# Local-field corrections when the cavity is not empty

An ion in a transparent crystal of refractive index $n$ and relative permittivity $\varepsilon=n^2$ emits spontaneously at a rate that differs from its vacuum rate $\Gamma_0$. The Lorentz virtual-cavity model (subscript v) and the real-cavity model (subscript r) give

$$\frac{\Gamma_{\rm v}}{\Gamma_0}=nL_{\rm v}^2,\quad L_{\rm v}=\frac{\varepsilon+2}{3};\qquad \frac{\Gamma_{\rm r}}{\Gamma_0}=nL_{\rm r}^2,\quad L_{\rm r}=\frac{3\varepsilon}{2\varepsilon+1}. \tag{1}$$

The virtual cavity is an imaginary sphere drawn around the ion in an undisturbed host. The real cavity is a spherical hole of radius $R$ with the ion at its centre. If the host absorbs at the emission frequency $\omega$, so that $\varepsilon=\varepsilon'+i\varepsilon''$, the real-cavity rate gains a term whose leading part for small $R$ is

$$\frac{\Gamma_{\rm abs,r}}{\Gamma_0}=\frac{9\varepsilon''}{|2\varepsilon+1|^2}\left(\frac{c}{\omega R}\right)^3. \tag{2}$$

The assumption examined here is that the real cavity is **empty**: apart from the emitting transition, nothing inside it responds to an electric field. Dropping it means giving the ion a background polarizability, which stands for the response of all its other transitions.

## Premises and conventions

We use SI units and complex amplitudes with time dependence $e^{-i\omega t}$, so $\varepsilon''>0$ means absorption. The following premises hold throughout.

1. The host is unbounded, isotropic and nonmagnetic. Outside the cavity it is a continuum with a local permittivity $\varepsilon$, with $\varepsilon'>1$. This is the permittivity at the emission frequency, as distinct from the static dielectric constant.
2. The emitter is a point electric dipole at the centre of the cavity.
3. The cavity is small: with $x=\omega R/c$, we require $|\sqrt{\varepsilon}|\,x\ll1$. Fields near the cavity are found from electrostatics, and each decay channel is kept to its leading order in $x$.
4. The emitter couples weakly to the field, and no thermal photons are present. Fermi's golden rule then gives $\Gamma/\Gamma_0=P/P_0$. Here $P$ is the mean power that a classical dipole of fixed amplitude $p_0$ delivers to its surroundings, and $P_0$ is the power it radiates in vacuum.
5. The frequency $\omega$ is the emission frequency in the host, and $\Gamma_0$ is the vacuum rate for the same transition dipole at that same frequency.

The reference power in premise 4 is the Larmor result,

$$P_0=\frac{\omega^4|p_0|^2}{12\pi\varepsilon_0c^3}. \tag{3}$$

## Where the assumption enters

### The fields around the cavity

Let $p$ be the total dipole moment inside the cavity, without yet identifying it with $p_0$. Let a uniform field $E$, parallel to $p$, be applied in the host far from the cavity. With $\theta$ measured from the dipole axis, the solutions of Laplace's equation inside and outside are

$$\phi_{\rm in}=\left(\frac{p}{4\pi\varepsilon_0r^2}-Fr\right)\cos\theta,\qquad \phi_{\rm out}=\left(\frac{p_{\rm ext}}{4\pi\varepsilon_0\varepsilon r^2}-Er\right)\cos\theta .$$

There are two unknowns. The local field $F$ is the field at the centre due to everything except the dipole itself. The apparent dipole $p_{\rm ext}$ is the moment that would produce the same outside field if it were embedded directly in the uniform host.

At $r=R$ the potential and the normal component of the displacement are continuous. With the abbreviations $u=p/(4\pi\varepsilon_0R^3)$ and $w=p_{\rm ext}/(4\pi\varepsilon_0R^3)$, these two conditions read

$$u-F=\frac{w}{\varepsilon}-E,\qquad 2u+F=2w+\varepsilon E .$$

The first gives $w=\varepsilon(u-F+E)$. Inserting this in the second gives $(2\varepsilon+1)F=3\varepsilon E+2(\varepsilon-1)u$, and so

$$F=L_{\rm r}E+gu,\qquad w=L_{\rm r}u-\frac{\varepsilon(\varepsilon-1)}{2\varepsilon+1}E, \tag{4}$$

where

$$g=\frac{2(\varepsilon-1)}{2\varepsilon+1}=1-\frac{3}{2\varepsilon+1}. \tag{5}$$

The factor $L_{\rm r}$ appears twice in Eq. (4). It converts an applied field into a local field, and it converts a dipole inside the cavity into the dipole seen from outside. The equality of these two factors is an instance of the reciprocity theorem.

The term $gu$ is the **reaction field**. The dipole polarizes the host, and the bound charge on the cavity wall produces a uniform field back at the dipole. For real $\varepsilon>1$, Eq. (5) shows that $0<g<1$ and that $g$ rises with $\varepsilon$. The reaction field then points along the dipole.

### From the apparent dipole to the rates

For spontaneous emission we set $E=0$, so that $p_{\rm ext}=L_{\rm r}p$. In a transparent host the far field of this dipole has the amplitude $\omega^2|p_{\rm ext}|\sin\theta/(4\pi\varepsilon_0c^2r)$. The intensity is $n\varepsilon_0c/2$ times the square of that amplitude. Integration over a large sphere gives

$$P_{\rm rad}=\frac{n\,\omega^4|p_{\rm ext}|^2}{12\pi\varepsilon_0c^3}.$$

In an absorbing host the near field also dissipates a power $\tfrac12\omega\varepsilon_0\varepsilon''|\nabla\phi_{\rm out}|^2$ per unit volume, where

$$|\nabla\phi_{\rm out}|^2=\frac{|p_{\rm ext}|^2}{(4\pi\varepsilon_0)^2|\varepsilon|^2}\,\frac{1+3\cos^2\theta}{r^6}.$$

The integral of $(1+3\cos^2\theta)/r^6$ over the region $r>R$ is $8\pi/(3R^3)$, so

$$P_{\rm abs}=\frac{\omega\,\varepsilon''|p_{\rm ext}|^2}{12\pi\varepsilon_0|\varepsilon|^2R^3}.$$

Dividing both powers by Eq. (3) gives the two rates:

$$\frac{\Gamma_{\rm rad}}{\Gamma_0}=n\left|\frac{p_{\rm ext}}{p_0}\right|^2,\qquad \frac{\Gamma_{\rm abs}}{\Gamma_0}=\frac{\varepsilon''}{|\varepsilon|^2x^3}\left|\frac{p_{\rm ext}}{p_0}\right|^2. \tag{6}$$

### The step that uses the assumption

Up to here the total dipole $p$ has been left open. The empty-cavity assumption is the step

$$p=p_0 .$$

It says that the reaction field induces no further moment in the ion. With it, $p_{\rm ext}/p_0=L_{\rm r}$, and Eq. (6) becomes the real-cavity rate of Eq. (1) and the absorption term of Eq. (2).

The virtual-cavity model replaces this step by another. It takes the host polarization $\mathcal P=\varepsilon_0(\varepsilon-1)E$ to be uniform right through the emitter's site. For a site of cubic symmetry the Lorentz relation then gives $F=E+\mathcal P/(3\varepsilon_0)=L_{\rm v}E$. By reciprocity $p_{\rm ext}/p_0=L_{\rm v}$, and Eq. (6) yields the virtual-cavity rate of Eq. (1).

## Dropping the assumption

### A polarizable ion

Give the ion a background polarizability $\alpha$ at the frequency $\omega$. We take $\alpha$ to be real, isotropic, located at the centre, and the same in both levels of the emitting transition. The background responds linearly to the local field:

$$p=p_0+\alpha F. \tag{7}$$

In vacuum $g=0$, so $F=0$ and $p=p_0$. Any screening of the transition by the ion's own electrons is therefore already contained in $p_0$ and $\Gamma_0$, and Eq. (7) does not count it twice.

The dimensionless measure of the background is

$$a=\frac{\alpha}{4\pi\varepsilon_0R^3},$$

the polarizability volume $\alpha/(4\pi\varepsilon_0)$ divided by $R^3$. We require $0\le a<1$. The empty cavity is the case $a=0$.

With $E=0$, Eq. (4) gives $\alpha F=ag\,p$. Equation (7) becomes $p=p_0+ag\,p$, with the solution

$$p=\frac{p_0}{1-ag}=p_0\left[1+ag+(ag)^2+\dots\right]. \tag{8}$$

Each term in the series is one more round trip: the dipole polarizes the wall, and the wall polarizes the ion. In a transparent host $0\le ag<1$, so the series converges.

The apparent dipole is still $L_{\rm r}p$. Writing it as $p_{\rm ext}=Lp_0$ defines the corrected local-field factor,

$$L=\frac{L_{\rm r}}{1-ag}=\frac{3\varepsilon}{D},\qquad D=2\varepsilon+1-2a(\varepsilon-1). \tag{9}$$

The radiative rate in a transparent host is then

$$\frac{\Gamma_{\rm rad}}{\Gamma_0}=n\left[\frac{3\varepsilon}{2\varepsilon+1-2a(\varepsilon-1)}\right]^2. \tag{10}$$

### The first correction and its remainder

Define the relative correction $\delta$ by $\Gamma_{\rm rad}=\Gamma_{\rm r}(1+\delta)$. Equation (9) gives $1+\delta=(1-ag)^{-2}$. The term of first order in $a$ is

$$\boxed{\;\delta_1=2ag=\frac{4(\varepsilon-1)}{2\varepsilon+1}\,\frac{\alpha}{4\pi\varepsilon_0R^3}\;} \tag{11}$$

and subtraction leaves the remainder

$$\delta-\delta_1=\frac{(ag)^2\,(3-2ag)}{(1-ag)^2}. \tag{12}$$

For $a>0$ both expressions are positive. The empty-cavity formula therefore underestimates the rate, and $\delta_1$ is a lower bound on the correction. At fixed $a$ the correction grows with the index of the host, because $g$ does.

The correction contains no factor of $x$, so it persists however long the wavelength is compared with the cavity. It also brings the cavity radius into the radiative rate, whereas Eq. (1) is independent of $R$.

### The virtual cavity as a special case

To find the ion that leaves the host undisturbed, switch off the transition dipole ($p_0=0$) and apply a field $E$. Equation (7) gives $u=aF$. Equation (4) then gives $F=LE$, in agreement with reciprocity, and

$$w=\frac{\varepsilon\,[\,a(\varepsilon+2)-(\varepsilon-1)\,]}{D}\,E .$$

The cavity and its ion together produce no outside dipole field when $w=0$, that is, when $a$ equals

$$a_{\rm h}=\frac{\varepsilon-1}{\varepsilon+2}. \tag{13}$$

This is the Clausius–Mossotti relation for one polarizable unit in the volume $4\pi R^3/3$. An ion with $a=a_{\rm h}$ restores the polarizability of the host material that was removed to make the hole. For that value

$$D=\frac{(2\varepsilon+1)(\varepsilon+2)-2(\varepsilon-1)^2}{\varepsilon+2}=\frac{9\varepsilon}{\varepsilon+2},$$

and Eq. (9) gives $L=(\varepsilon+2)/3=L_{\rm v}$. The two rates in Eq. (1) are thus the cases $a=0$ and $a=a_{\rm h}$ of Eq. (10).

Since $1/L=D/(3\varepsilon)$ is linear in $a$, these two cases fix it for every other value:

$$\frac1L=\frac{1-s}{L_{\rm r}}+\frac{s}{L_{\rm v}},\qquad s=\frac{a}{a_{\rm h}}. \tag{14}$$

For $0<s<1$ the rate lies between the two predictions of Eq. (1). For $s>1$, where the ion is more polarizable than the material it replaces, the rate exceeds the virtual-cavity value.

### The absorption term

Equations (4), (5) and (7) to (9), and the absorption rate in Eq. (6), also hold for complex $\varepsilon$. Inserting $p_{\rm ext}/p_0=3\varepsilon/D$ in Eq. (6) gives

$$\frac{\Gamma_{\rm abs}}{\Gamma_0}=\frac{9\varepsilon''}{|2\varepsilon+1-2a(\varepsilon-1)|^2}\left(\frac{c}{\omega R}\right)^3. \tag{15}$$

This is Eq. (2) multiplied by $|1-ag|^{-2}$, so its first relative correction is $2a\,{\rm Re}\,g$.

The energy balance at the source gives the same result. The transition dipole does work on the reaction field at the mean rate $\tfrac12\omega\,{\rm Im}(p_0^*F)$. By Eqs. (3), (4) and (8), this power divided by $P_0$ is

$$\frac{3}{2x^3}\,{\rm Im}\,\frac{g}{1-ag}=\frac{3}{2x^3}\,\frac{{\rm Im}\,g}{|1-ag|^2}.$$

Equation (5) gives ${\rm Im}\,g=6\varepsilon''/|2\varepsilon+1|^2$, and Eq. (15) follows. The power leaving the source equals the power dissipated in the host, as a real $\alpha$ requires.

For weak absorption, $\varepsilon''\ll\varepsilon'$, we set $n^2=\varepsilon'$, keep $\Gamma_{\rm rad}$ to zeroth order in $\varepsilon''$ and keep $\Gamma_{\rm abs}$ to first order. Both rates in Eq. (6) carry the same factor $|p_{\rm ext}/p_0|^2$, which cancels in their ratio:

$$\frac{\Gamma_{\rm abs}}{\Gamma_{\rm rad}}=\frac{\varepsilon''}{n^5x^3}. \tag{16}$$

The background polarizability shortens the lifetime, but it leaves the branching between these two channels unchanged.

## Size of the correction for a model Ce³⁺ centre

### Parameters

We model the Ce³⁺ ion as a two-level emitter with a polarizable background. All of its parameters are assumed round values:

- an emission wavelength in vacuum of 350 nm;
- a vacuum lifetime $1/\Gamma_0$ of 60 ns;
- a polarizability volume $\alpha/(4\pi\varepsilon_0)$ of 0.001 nm³;
- a cavity radius $R$ of 0.2 nm.

The same centre is placed in three isotropic model hosts: a fluoride, an oxide and a high-index oxide, with assumed indices of 1.5, 1.8 and 2.1. Every number below is a result for these models.

The parameters give $a$ = 0.125 and $x$ = 0.00359. The largest value of $nx$ among the three hosts is 0.00754, which meets premise 3.

### Transparent hosts

| Quantity | Model fluoride | Model oxide | Model high-index oxide |
|---|---|---|---|
| Index $n$ | 1.5 | 1.8 | 2.1 |
| Reaction factor $g$ | 0.455 | 0.599 | 0.695 |
| Host-matching value $a_{\rm h}$ | 0.294 | 0.427 | 0.532 |
| $s=a/a_{\rm h}$ | 0.425 | 0.292 | 0.235 |
| Empty cavity, $\Gamma_{\rm r}/\Gamma_0$ | 2.26 | 3.04 | 3.81 |
| Polarizable ion, $\Gamma_{\rm rad}/\Gamma_0$ | 2.54 | 3.55 | 4.57 |
| Virtual cavity, $\Gamma_{\rm v}/\Gamma_0$ | 3.01 | 5.49 | 9.59 |
| First correction $\delta_1$ (%) | 11.4 | 15.0 | 17.4 |
| Full correction $\delta$ (%) | 12.4 | 16.8 | 19.9 |
| Lifetime, empty cavity (ns) | 26.6 | 19.7 | 15.7 |
| Lifetime, polarizable ion (ns) | 23.6 | 16.9 | 13.1 |

The correction to the rate exceeds a tenth in each host, and the first-order term of Eq. (11) supplies more than four fifths of it. In all three hosts the corrected rate lies between the two standard values, nearer to the empty-cavity one.

Suppose that a lifetime obeying Eq. (10) is converted to a vacuum rate with the empty-cavity formula. The inferred $\Gamma_0$ is then too large by the factor $1+\delta$, and the inferred transition dipole by the factor $1/(1-ag)$. In the model oxide these errors are 16.8 % and 8.09 %.

### Dependence on the cavity radius

At fixed $\alpha$, the first correction scales as $R^{-3}$. For the model oxide, with one smaller and one larger assumed radius, Eqs. (11) and (12) give:

| $R$ (nm) | $a$ | $\delta_1$ (%) | $\delta$ (%) |
|---|---|---|---|
| 0.15 | 0.296 | 35.5 | 47.8 |
| 0.2 | 0.125 | 15.0 | 16.8 |
| 0.25 | 0.0640 | 7.67 | 8.13 |

The correction changes by more than a factor of five across this range, so a value of $\alpha$ does not fix it without a value of $R$. The assumed ion would reach $a=a_{\rm h}$, and hence the virtual-cavity rate, at a radius of 0.150 nm in the model fluoride and 0.133 nm in the model oxide.

Solving $(1-ag)^{-2}\le1+\eta$ for $a$ gives the condition under which the correction stays within a tolerance $\eta$:

$$a\le\frac1g\left(1-\frac{1}{\sqrt{1+\eta}}\right). \tag{17}$$

For a tolerance of 5 % in the model oxide, $a$ must not exceed 0.0402. With the assumed polarizability, that requires a radius of at least 0.292 nm.

### A weakly absorbing host

Give the model oxide an assumed $\varepsilon''$ of 10⁻⁷. The empty-cavity term of Eq. (2) is then 0.348 $\Gamma_0$, and Eq. (15) raises it to 0.406 $\Gamma_0$.

By Eq. (16), the ratio of near-field absorption to radiation is 0.114 with or without the background polarizability. The radiative share of the two channels is 89.7 % in both cases. The lifetime including both channels falls from 17.7 ns for the empty cavity to 15.2 ns for the polarizable ion.

### Comparing hosts

A lifetime in one host fixes the product $\Gamma_0(1-ag)^{-2}$ and cannot separate its factors. A change of host can separate them, on the further premise that $\omega$, $\Gamma_0$ and $a$ stay the same.

Write $D=2(1-a)\varepsilon+1+2a$. Then $d\ln L/d\ln\varepsilon=(1+2a)/D$ at fixed $a$, and with $\varepsilon=n^2$ the logarithmic slopes are

$$\frac{d\ln\Gamma_{\rm rad}}{d\ln n}=1+\frac{4(1+2a)}{D},\qquad \frac{d\ln\Gamma_{\rm v}}{d\ln n}=1+\frac{4\varepsilon}{\varepsilon+2}. \tag{18}$$

At the index of the model oxide, the slope is 1.53 for the empty cavity, 1.72 for the polarizable ion and 3.47 for the virtual cavity.

An ion that happens to match one host, with $a=a_{\rm h}$, has the slope $7/3$ there. The virtual-cavity slope is larger than $7/3$ for every $\varepsilon>1$, because that formula makes the polarizability of the site rise with the host according to Eq. (13). Agreement with the virtual-cavity rate in one host therefore does not carry over to a series of hosts at fixed $a$.

How far does an ion of fixed $a$ depart from the two standard rates as the host changes? The plot shows Eq. (10) against $n$ for the assumed polarizability volume of 0.001 nm³ and radii of 0.2 nm ($a$ = 0.125) and 0.15 nm ($a$ = 0.296), together with the two rates of Eq. (1). For $n>1$ each fixed-$a$ curve lies above the empty-cavity rate and crosses the virtual-cavity curve only once, where $a=a_{\rm h}$ (at $n$ = 1.20 and 1.50, respectively), falling ever further below it at higher index.

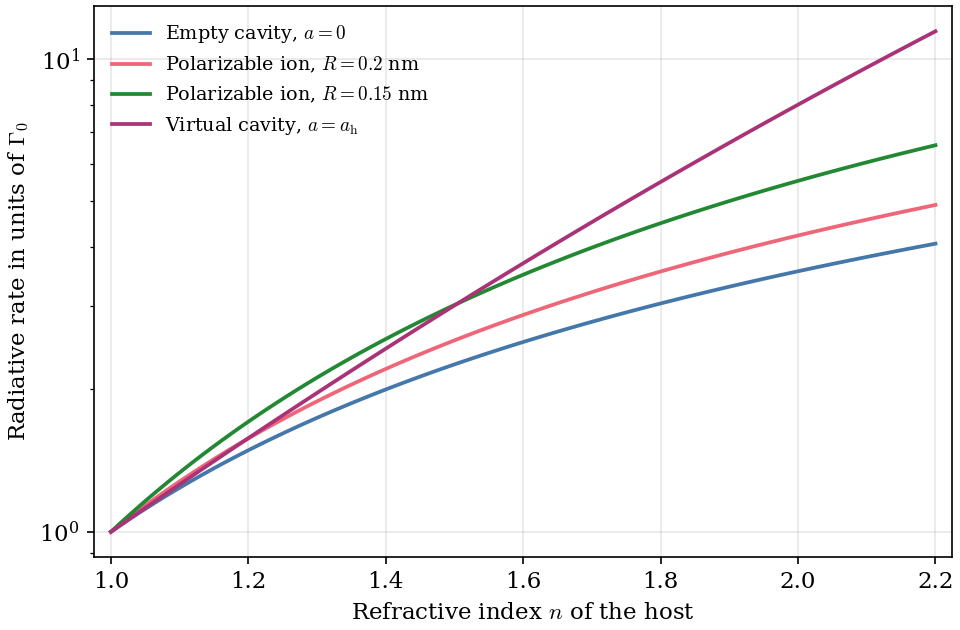

For two hosts, labelled 1 and 2, let $\rho=\Gamma_{{\rm rad},2}/\Gamma_{{\rm rad},1}$ be the ratio of the radiative rates. Removing the empty-cavity factors from this ratio leaves

$$Q=\sqrt{\frac{\rho\,n_1}{n_2}}\;\frac{L_{{\rm r},1}}{L_{{\rm r},2}}=\frac{1-ag_1}{1-ag_2},\qquad\text{so that}\qquad a=\frac{Q-1}{Qg_2-g_1}. \tag{19}$$

The sensitivity of the ratio to the background is

$$\frac{d\ln\rho}{da}=2\left(\frac{g_2}{1-ag_2}-\frac{g_1}{1-ag_1}\right). \tag{20}$$

Take the model fluoride as host 1 and the model high-index oxide as host 2. The ratio $\rho$ is 1.80, against 1.69 for the empty cavity, and the sensitivity is 0.557. To first order, an error of 1 % in $\rho$ shifts the inferred $a$ by 0.018, which is 14 % of its value. An empty cavity would give the same $\rho$ as the polarizable ion if $\Gamma_0$ were 6.7 % larger in host 2 than in host 1. To detect the background polarizability from this pair of hosts, the ratio of their vacuum rates must be known to better than that margin.